# Gauge-origin invariance of the magnetisability and its lower bound, for an elliptical quantum dot

## Conventions and claim

I treat $N$ electrons of charge $-e$ (with $e>0$) and isotropic effective mass $m$, confined to the plane of a gate-defined semiconductor dot. The field $B$ points along $z$, normal to the plane. At zero field

$$H_0=\sum_i \frac{\mathbf p_i^2}{2m}+V(\mathbf r_1,\dots,\mathbf r_N),$$

where $V$ is a real function of the positions and may contain the mutual repulsion. I take the ground state $\psi_0$ to be bound, nondegenerate and of total spin zero, and $H_0$ to be free of spin. The Zeeman term then gives zero on $\psi_0$, and I work within the spin-zero sector throughout. Because $H_0$ is real and $\psi_0$ is nondegenerate, I can choose $\psi_0$ real.

The magnetisability $\xi$ (the $zz$ component) is defined by

$$E(B)=E_0-\tfrac12\,\xi B^2+o(B^2).$$

For a gauge origin $\mathbf d=(d_x,d_y)$ the vector potential is $\mathbf A_d=\tfrac12\mathbf B\times(\mathbf r-\mathbf d)$. Replacing $\mathbf p$ by $\mathbf p+e\mathbf A_d$ gives

$$H_d(B)=H_0+\frac{eB}{2m}L_d+\frac{e^2B^2}{8m}\sum_i|\mathbf r_i-\mathbf d|^2,$$

$$L_d=\sum_i\left[(x_i-d_x)p_{y,i}-(y_i-d_y)p_{x,i}\right].$$

I want to show two things:

1. $\xi$ does not depend on $\mathbf d$.
2. With the electronic centroid $\mathbf c=\langle\mathbf R\rangle/N$, where $\mathbf R=\sum_i\mathbf r_i$,

$$\xi\ \ge\ -\frac{e^2}{4m}\Big\langle\sum_i|\mathbf r_i-\mathbf c|^2\Big\rangle .$$

## Route A: sum over states and commutators

Second-order perturbation theory gives $\xi=\xi_{\rm dia}(\mathbf d)+\xi_{\rm para}(\mathbf d)$ with

$$\xi_{\rm dia}(\mathbf d)=-\frac{e^2}{4m}\Big\langle\sum_i|\mathbf r_i-\mathbf d|^2\Big\rangle,$$

$$\xi_{\rm para}(\mathbf d)=\frac{e^2}{2m^2}\sum_{n\neq0}\frac{|\langle n|L_d|0\rangle|^2}{\Delta_n},\qquad \Delta_n=E_n-E_0>0 .$$

The second piece is the Van Vleck term.

**Diamagnetic change.** Expanding the square,

$$\xi_{\rm dia}(\mathbf d)-\xi_{\rm dia}(0)=\frac{e^2}{2m}\,\mathbf d\cdot\langle\mathbf R\rangle-\frac{e^2}{4m}Nd^2 .$$

**Van Vleck change.** Let $\mathbf P=\sum_i\mathbf p_i$, with $X,Y$ the components of $\mathbf R$. I define

$$K=d_xP_y-d_yP_x,\qquad D=d_xY-d_yX,$$

so that $L_d=L_0-K$. Since $V$ commutes with positions, $[H_0,D]=-i\hbar K/m$. Taking matrix elements between eigenstates of $H_0$,

$$K_{n0}=\frac{im}{\hbar}\Delta_nD_{n0},\qquad K_{00}=0 .$$

Expanding $|L_{n0}-K_{n0}|^2$ leaves a term linear in $\mathbf d$ and a quadratic one.

*Linear term.* The energy denominator cancels, and completeness closes the sum:

$$-2\,{\rm Re}\sum_{n\ne0}\frac{L_{0n}K_{n0}}{\Delta_n}=-2\,{\rm Re}\left[\frac{im}{\hbar}\big(\langle L_0D\rangle-\langle L_0\rangle\langle D\rangle\big)\right]=-\frac{im}{\hbar}\langle[L_0,D]\rangle .$$

The product of expectation values is real, so multiplied by $i$ it drops out of the real part. From $[L_0,X]=i\hbar Y$ and $[L_0,Y]=-i\hbar X$ I get $[L_0,D]=-i\hbar\,\mathbf d\cdot\mathbf R$. The linear term is therefore $-m\,\mathbf d\cdot\langle\mathbf R\rangle$.

*Quadratic term.* Here the Thomas-Reiche-Kuhn sum rule enters, in its double-commutator form:

$$\sum_{n\neq0}\frac{|K_{n0}|^2}{\Delta_n}=\frac{m^2}{\hbar^2}\sum_n\Delta_n|D_{n0}|^2=\frac{m^2}{2\hbar^2}\langle[D,[H_0,D]]\rangle .$$

With $[D,K]=i\hbar Nd^2$ the double commutator equals $\hbar^2Nd^2/m$, and the sum is $mNd^2/2$.

Multiplying both terms by $e^2/2m^2$,

$$\xi_{\rm para}(\mathbf d)-\xi_{\rm para}(0)=-\frac{e^2}{2m}\,\mathbf d\cdot\langle\mathbf R\rangle+\frac{e^2}{4m}Nd^2 .$$

This is the negative of the diamagnetic change, so $\xi$ is independent of $\mathbf d$.

**Bound.** Every term of $\xi_{\rm para}(\mathbf d)$ is nonnegative, because $\Delta_n>0$. Hence $\xi\ge\xi_{\rm dia}(\mathbf d)$ for each $\mathbf d$. The left side does not move with $\mathbf d$, so I may pick the origin that makes the right side largest. From

$$\Big\langle\sum_i|\mathbf r_i-\mathbf d|^2\Big\rangle=\Big\langle\sum_i|\mathbf r_i-\mathbf c|^2\Big\rangle+N|\mathbf d-\mathbf c|^2$$

that origin is $\mathbf d=\mathbf c$, which gives the stated bound.

## Route B: gauge transformation and a trial state

This route uses no excited states and no sum rule.

**Invariance.** The two vector potentials differ by a gradient:

$$\mathbf A_d=\mathbf A_0-\nabla\chi,\qquad \chi(\mathbf r)=\tfrac B2(d_xy-d_yx).$$

Take the unitary operator $U=\exp\left[\frac{ie}{\hbar}\sum_i\chi(\mathbf r_i)\right]$. It shifts momenta as $U\mathbf p_iU^\dagger=\mathbf p_i-e\nabla\chi(\mathbf r_i)$ and commutes with $V$. Therefore

$$U(\mathbf p_i+e\mathbf A_0)U^\dagger=\mathbf p_i+e\mathbf A_d,\qquad UH_{d=0}(B)U^\dagger=H_d(B).$$

The two Hamiltonians have the same spectrum at every $B$. The ground-state energy $E(B)$ does not depend on $\mathbf d$, and neither does its second-order coefficient $\xi$.

**Bound.** I use the zero-field state $\psi_0$ as a trial state for $H_d(B)$. The operator $L_d$ is Hermitian and purely imaginary in the position representation, so its expectation value in the real state $\psi_0$ vanishes. The variational principle then reads

$$E(B)\ \le\ \langle\psi_0|H_d(B)|\psi_0\rangle=E_0+\frac{e^2B^2}{8m}\Big\langle\sum_i|\mathbf r_i-\mathbf d|^2\Big\rangle .$$

I insert the expansion of $E(B)$, subtract $E_0$, divide by $B^2$ and let $B\to0$:

$$-\tfrac12\xi\le\frac{e^2}{8m}\Big\langle\sum_i|\mathbf r_i-\mathbf d|^2\Big\rangle .$$

Multiplying by $-2$ reverses the inequality and gives $\xi\ge\xi_{\rm dia}(\mathbf d)$. The parameter $\mathbf d$ is now a variational parameter: seen from the fixed gauge $\mathbf A_0$, the trial state is $U^\dagger\psi_0$, and $\mathbf d$ sets its phase. The lowest trial energy occurs where the mean square distance is smallest, at $\mathbf d=\mathbf c$. This is the same bound.

## What each route assumes

Shared premises:

- $V$ is a function of positions. Route A needs this for $[H_0,D]=-i\hbar K/m$, and route B for $UVU^\dagger=V$.
- $\psi_0$ is the nondegenerate, spin-zero ground state, with finite $\langle\sum_i r_i^2\rangle$.
- $E(B)$ has an expansion through order $B^2$.

Route A also assumes:

- The second-order sum converges and runs over a complete set of eigenstates of $H_0$ in the spin-zero sector. Completeness is used twice, in the linear and in the quadratic term.
- All $\Delta_n$ are positive. This serves the bound; the cancellation itself does not use the sign.

Route B also assumes:

- The phase factor $U$ maps the admissible states onto themselves. The complete state space satisfies this.
- $E(B)$ is the lowest energy of the spin-zero sector near $B=0$, so that the variational principle applies to it.

Route B gives the sum rule back. If $\xi$ is independent of $\mathbf d$ and the perturbation formula holds, the coefficient of $d^2$ in that formula must vanish, which is the statement $\sum_{n\ne0}|K_{n0}|^2/\Delta_n=mNd^2/2$.

## Check on an elliptical dot

I take a model dot with two electrons in the lowest orbital as a singlet, their repulsion set to zero, and

$$V=\sum_i\tfrac12m(\omega_x^2x_i^2+\omega_y^2y_i^2).$$

The centroid is the dot centre. For each electron $\langle x^2\rangle=\hbar/2m\omega_x$ and $\langle y^2\rangle=\hbar/2m\omega_y$, so with the origin at the centre

$$\xi_{\rm dia}=-\frac{Ne^2\hbar}{8m^2}\,\frac{\omega_x+\omega_y}{\omega_x\omega_y}.$$

Acting on the orbital ground state, $L_0$ reaches one state, with one quantum in each direction:

$$\langle11|L_0|00\rangle=\frac{i\hbar}{2}\,\frac{\omega_y-\omega_x}{\sqrt{\omega_x\omega_y}},\qquad \Delta=\hbar(\omega_x+\omega_y).$$

For the pair, the excited singlet carries $\sqrt2$ times this amplitude, so the squared elements add as a factor $N=2$:

$$\xi_{\rm para}=\frac{Ne^2\hbar}{8m^2}\,\frac{(\omega_x-\omega_y)^2}{\omega_x\omega_y(\omega_x+\omega_y)},\qquad \xi=-\frac{Ne^2\hbar}{2m^2(\omega_x+\omega_y)} .$$

I can confirm the sum without perturbation theory. With $\omega_c=eB/m$, the classical equations of motion give mode frequencies that obey

$$\Omega^4-(\omega_x^2+\omega_y^2+\omega_c^2)\Omega^2+\omega_x^2\omega_y^2=0 .$$

Hence $(\Omega_1+\Omega_2)^2=(\omega_x+\omega_y)^2+\omega_c^2$. The Hamiltonian is a positive definite quadratic form, so its ground-state energy is half the sum of the mode quanta:

$$E(B)=\frac{N\hbar}{2}\sqrt{(\omega_x+\omega_y)^2+\omega_c^2}.$$

Its $B^2$ coefficient reproduces $\xi$. Relative to the bound,

$$\frac{\xi}{\xi_{\rm dia}}=\frac{4\omega_x\omega_y}{(\omega_x+\omega_y)^2}\le1,$$

with equality for the circular dot, where $L_0\psi_0=0$.

For numbers I assume $m=$ 0.2 $m_e$, $\hbar\omega_x=$ 2 meV and $\hbar\omega_y=$ 8 meV. The bound is then -0.0524 meV/T², the Van Vleck term about the centre is 0.0188 meV/T², and $\xi=$ -0.0335 meV/T². The ratio $\xi/\xi_{\rm dia}$ is 0.640.

## What an incomplete basis does

Now I keep the ground state as it is but replace the excited states by a finite set that diagonalises $H_0$ within its span. Let $\mathbf u$ be the in-plane unit vector perpendicular to $\mathbf d$, so that $K=\pm d\,P_u$, and define the sum-rule fraction

$$S_u=\frac{2}{mN}\sum_{n\ne0}\frac{|\langle n|P_u|0\rangle|^2}{\Delta_n}.$$

The computed value $\tilde\xi$ changes with the origin by

$$\tilde\xi(\mathbf d)-\tilde\xi(0)=\left[\frac{e^2}{2m}\mathbf d\cdot\langle\mathbf R\rangle-\frac{e^2}{m^2}{\rm Re}\sum_{n\ne0}\frac{L_{0n}K_{n0}}{\Delta_n}\right]-\frac{Ne^2d^2}{4m}(1-S_u).$$

The bracket is linear in $\mathbf d$. It vanishes for a complete set. It also vanishes for the dot with $\mathbf d$ measured from the centre, if each basis state has definite parity in $x$ and in $y$: $L_0$ reaches states odd in both coordinates, while $P_x$ and $P_y$ reach states odd in one. What remains is the error quadratic in $d$, with the deficit $1-S_u$ as its coefficient.

To make this concrete I displace the origin along $x$, so that $P_y$ matters. I keep the $|11\rangle$ state, and for the excitation odd in $y$ alone I supply one function of the wrong width,

$$\varphi(y)\propto y\,\exp\left(-\beta\,\frac{m\omega_yy^2}{2\hbar}\right),$$

multiplied by the $x$ ground function. Gaussian integrals give

$$\frac{|\langle\varphi|p_y|0\rangle|^2}{\hbar m\omega_y}=\frac{4\beta^{3/2}}{(1+\beta)^3},\qquad \frac{\Delta}{\hbar\omega_y}=\frac34\left(\beta+\frac1\beta\right)-\frac12,$$

$$S_y=\frac{32\,\beta^{5/2}}{(1+\beta)^3(3\beta^2-2\beta+3)} .$$

At $\beta=1$ the function is the true excited state and $S_y=1$. For an assumed $\beta=$ 1.5 I find $S_y=$ 0.836, a deficit of 0.164. The table lists the pieces in meV/T².

| $d$ (nm) | $\xi_{\rm dia}(d)$ | $\xi_{\rm para}(d)$, complete | sum, complete | sum, incomplete |
|---|---|---|---|---|
| 0 | -0.0524 | 0.0188 | -0.0335 | -0.0335 |
| 10 | -0.0963 | 0.0628 | -0.0335 | -0.0407 |
| 20 | -0.2282 | 0.1947 | -0.0335 | -0.0623 |
| 40 | -0.7559 | 0.7224 | -0.0335 | -0.1488 |

Doubling $d$ multiplies the spurious part by four. In the last row it is larger than the magnitude of $\xi$ itself.

The computed magnetisability $\tilde\xi$ is plotted against the displacement $d$ of the origin along $x$, for the complete set and for the incomplete one with $\beta=$ 1.5, at $m=$ 0.2 $m_e$, $\hbar\omega_x=$ 2 meV and $\hbar\omega_y=$ 8 meV. The complete sum stays level, while the incomplete one falls away quadratically and crosses the centroid bound at $d=$ 16.2 nm.

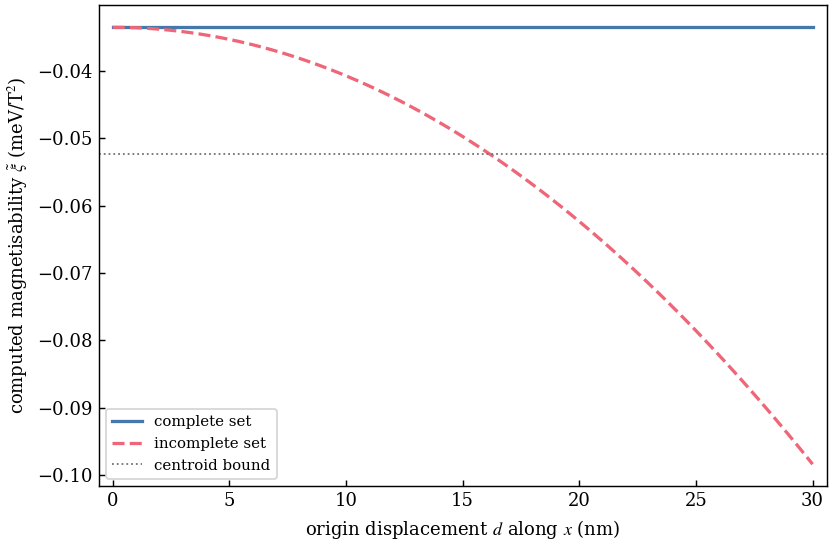

The centroid bound works as a diagnostic here. The last two incomplete sums lie below it, which no correct value of $\xi$ can do. The first displaced row is also wrong but stays above the bound, so passing this test does not establish that the basis is adequate. Each incomplete sum still satisfies the weaker inequality $\tilde\xi(\mathbf d)\ge\xi_{\rm dia}(\mathbf d)$ at its own origin, because its Van Vleck part remains a sum of nonnegative terms. What the incomplete basis has lost is the right to carry that inequality from one origin to another.